## Reading a flexoelectric coupling from neutron intensities

**Lecturer:** The attempt below is wrong. State its premises first.

**Student:** I take a model PbZrO₃ precursor in its stable phase: one transverse optic and one acoustic coordinate, mass-weighted and harmonic. With frequencies written as energies,

$$D=\begin{pmatrix}A&X\\X&B\end{pmatrix},\quad A=\omega_0^2+sq^2+gq^4,\quad B=v^2q^2,\quad X=fq^2,\quad f>0.$$

Assumed parameters are $\omega_0=$ 4 meV, $v=$ 20 meV Å, $s=$ 900 meV² Å² and $g=$ 1000 meV² Å⁴. The structure factors are real: $F_o=1$, with $F_a=+r$ in zone 1 and $-r$ in zone 2, and $r=$ 0.2 assumed.

Made-up readings at $q=$ 0.2 Å⁻¹ are $J_1=$ 0.0472 and $J_2=$ 0.1787 meV⁻². Each $J$ is the energy-integrated one-phonon intensity in the classical limit, divided by $k_BT$ and common factors.

### Wrong attempt

**Student:** Branch $j$ has frequency $\omega_j$ and unit eigenvector $(e_{jo},e_{ja})$. I add the two line strengths:

$$J=\sum_j\frac{F_o^2e_{jo}^2+F_a^2e_{ja}^2}{\omega_j^2}=\frac{B+r^2A}{AB-X^2}\qquad\textbf{(wrong)}$$

Zone 1 gives $f=$ 544 meV² Å². That is below $v\sqrt s=$ 600 meV² Å², the upper bound on $f$ for softening first at $q=0$ as $\omega_0$ is lowered. So the crystal softens without modulation.

### Symptom

**Lecturer:** Now use zone 2.

**Student:** I get $f=$ 687 meV² Å², above the bound. One crystal, two couplings, opposite verdicts.

### Faulty line

**Lecturer:** The first equality is at fault. It drops the interference term $2F_oF_ae_{jo}e_{ja}$.

**Student:** But the eigenvectors are orthogonal. Surely those terms cancel in the sum?

**Lecturer:** Orthogonality gives $\sum_j e_{jo}e_{ja}=0$. Your sum carries weights $1/\omega_j^2$:

$$\sum_j\frac{e_{jo}e_{ja}}{\omega_j^2}=(D^{-1})_{oa}=-\frac{X}{AB-X^2}.$$

Both structure factors multiply the same branch amplitude, so they add before squaring.

### Mended derivation

**Student:** Then $J=\sum_j(F_oe_{jo}+F_ae_{ja})^2/\omega_j^2$, which gives

$$J_{1,2}=\frac{B+r^2A\mp2rX}{AB-X^2},\qquad \frac{J_2-J_1}{J_2+J_1}=\frac{2rfq^2}{B+r^2A}.$$

So $f=$ 660 meV² Å². Put back, it returns 0.0473 and 0.179 meV⁻² for the two zones.

The mended curves reach their respective readings at a common coupling near 660 meV² Å², whereas the single curve without interference reaches the two readings on opposite sides of the bound $v\sqrt s$. Plotted is $J$ against $f$ at $q=$ 0.2 Å⁻¹, with $\omega_0=$ 4 meV, $v=$ 20 meV Å, $s=$ 900 meV² Å², $g=$ 1000 meV² Å⁴ and $r=$ 0.2 held fixed.

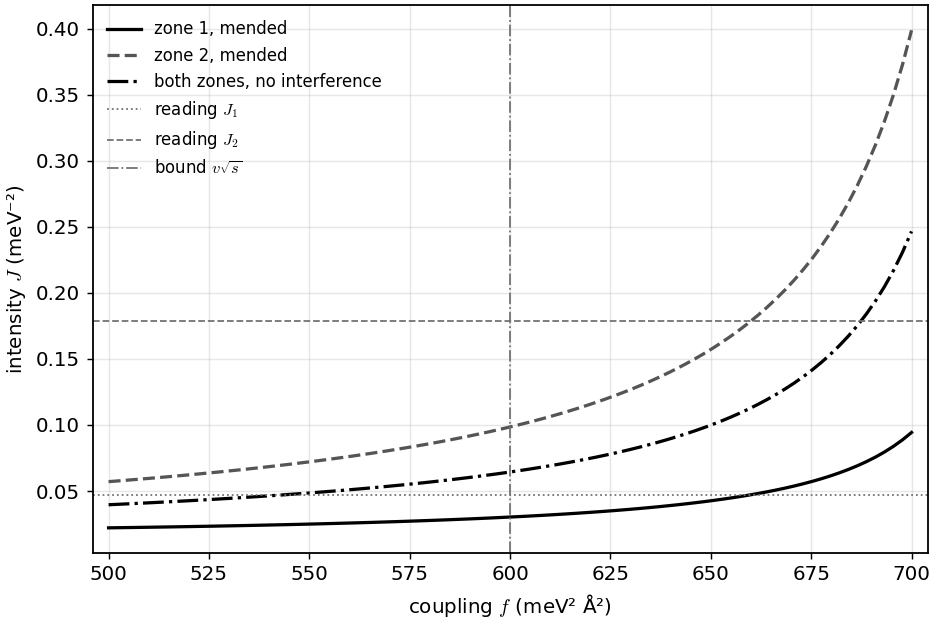

**Lecturer:** And why should $v\sqrt s$ be the bound?

**Student:** With $\kappa=f^2/v^2-s$,

$$\det D=v^2q^2\left[\omega_0^2-\frac{\kappa^2}{4g}+g\left(q^2-\frac{\kappa}{2g}\right)^2\right].$$

For $\kappa>0$, lowering $\omega_0$ first brings the bracket to zero at

$$q_0=\sqrt{\frac{\kappa}{2g}},\qquad \omega_c=\frac{\kappa}{2\sqrt g}>0.$$

The instability is therefore modulated and comes before $\omega_0$ reaches zero. For $\kappa\le0$ the bracket first vanishes at $q=0$, when $\omega_0=0$. The two cases meet at the Lifshitz point, $f^2=sv^2$ with $\omega_0=0$.

### Size of the error

**Lecturer:** What did the missing term cost you?

**Student:** In this model, zone 1 put $f$ too low by 17.6%. I predicted softening at $q=0$ when $\omega_0=0$. The mended result is an instability at $q_0=$ 0.308 Å⁻¹, already at $\omega_0=$ 2.99 meV.